A dilute gas fills a narrow feature in a solid. Its molecules fly from wall to wall without meeting each other, and they leave each wall point in a random direction by the cosine law: probability per solid angle proportional to the cosine of the angle to the wall normal. One flight shifts a molecule by $\zeta$ along the depth, with probability density $K(\zeta)$, the same for both signs of $\zeta$. The curves are calculated from geometry alone for two features of unlimited depth: a round hole of diameter $w$, and a trench of width $w$ that is also unlimited in length.

**a)** Find from panel (a) how $K$ falls with $|\zeta|$ for long flights in each feature.

**b)** For which feature does a finite mean square flight exist? Explain the result by counting the directions that allow a long flight.

**c)** End walls now close the trench to a length of $100\,w$. Does your answer for the trench change? Consider flights that start on the long walls: how does their mean square respond if the trench is made $1000\,w$ long instead?

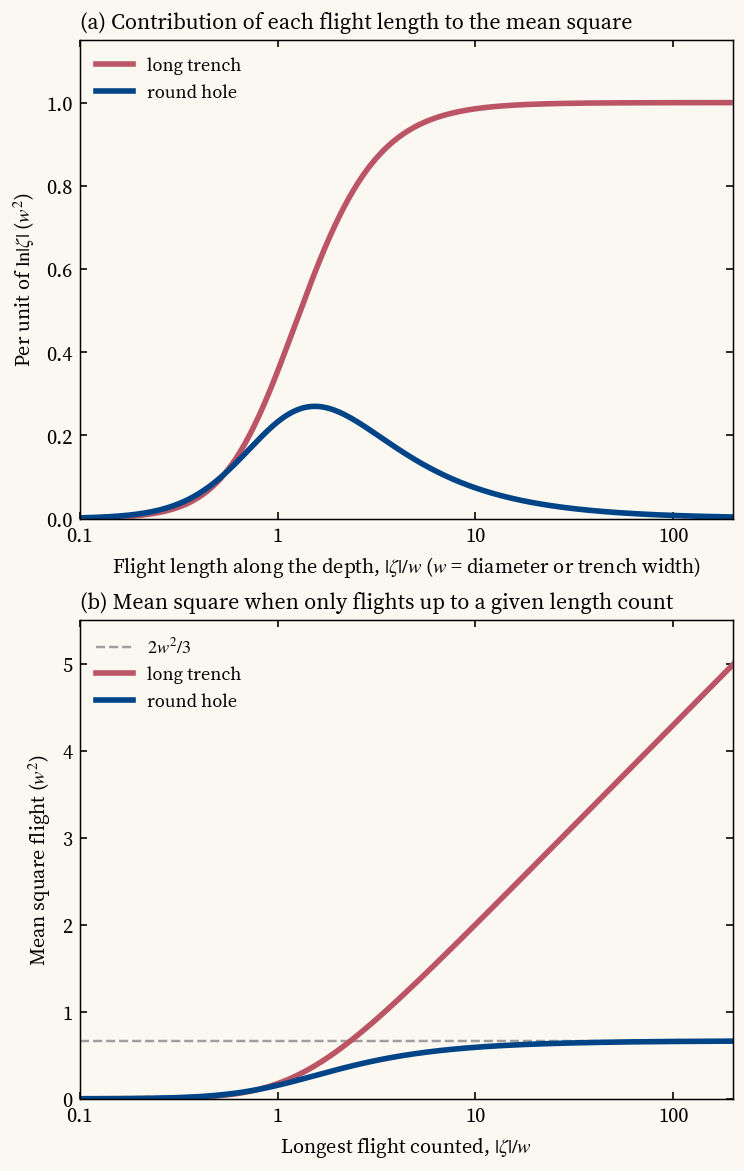

**Solution**

**a)** Since

$$\langle\zeta^2\rangle=2\int_0^\infty \zeta^2K\,d\zeta=\int 2\zeta^3K\;d\ln\zeta ,$$

panel (a) plots $2|\zeta|^3K$. The red curve becomes flat, so $K\propto|\zeta|^{-3}$ in the trench. The blue curve roughly halves between $|\zeta|/w=10$ and 20, so there $|\zeta|^3K\propto1/|\zeta|$ and $K\propto|\zeta|^{-4}$ in the hole.

**b)** Only for the hole. Its tail beyond $Z$ adds $\int_Z^\infty (c/\zeta)\,d\ln\zeta=c/Z$, which is the height of the blue curve at $Z$. Check this at $Z=10\,w$: that height should match the gap between the blue curve and the dashed line in panel (b). In the trench every factor $e$ in length adds the same amount, so the red line in (b) climbs without limit.

The directions explain the difference. To travel $|\zeta|\gg w$ in the hole, a molecule must start within an angle of about $w/|\zeta|$ of the axis, in both transverse directions. That leaves a solid angle of order $(w/\zeta)^2$. Such a start grazes the wall, so the cosine law supplies another factor $w/|\zeta|$. Flights longer than $|\zeta|$ then have probability $\sim(w/|\zeta|)^3$, and $K\propto|\zeta|^{-4}$.

In the trench, motion along its length meets no wall. One angular restriction disappears, the probability is $\sim(w/\zeta)^2$, and $K\propto|\zeta|^{-3}$. The finite step of the hole thus owes its existence to confinement in the second transverse direction.

**c)** Yes, it becomes finite. For $|\zeta|\gg100\,w$ the end walls restore the missing restriction, and the tail steepens to $|\zeta|^{-4}$. For $|\zeta|\gg w$, the effect of the end walls depends only on the ratio of $|\zeta|$ to the trench length. A tenfold longer trench therefore has the same gradual cutoff, moved to tenfold longer flights. The plateau in (a), of height $w^2$, gains $\ln10$ in width, so the mean square grows by $w^2\ln10\approx2.3\,w^2$. The red curve in (b) climbs by the same amount between 10 and 100.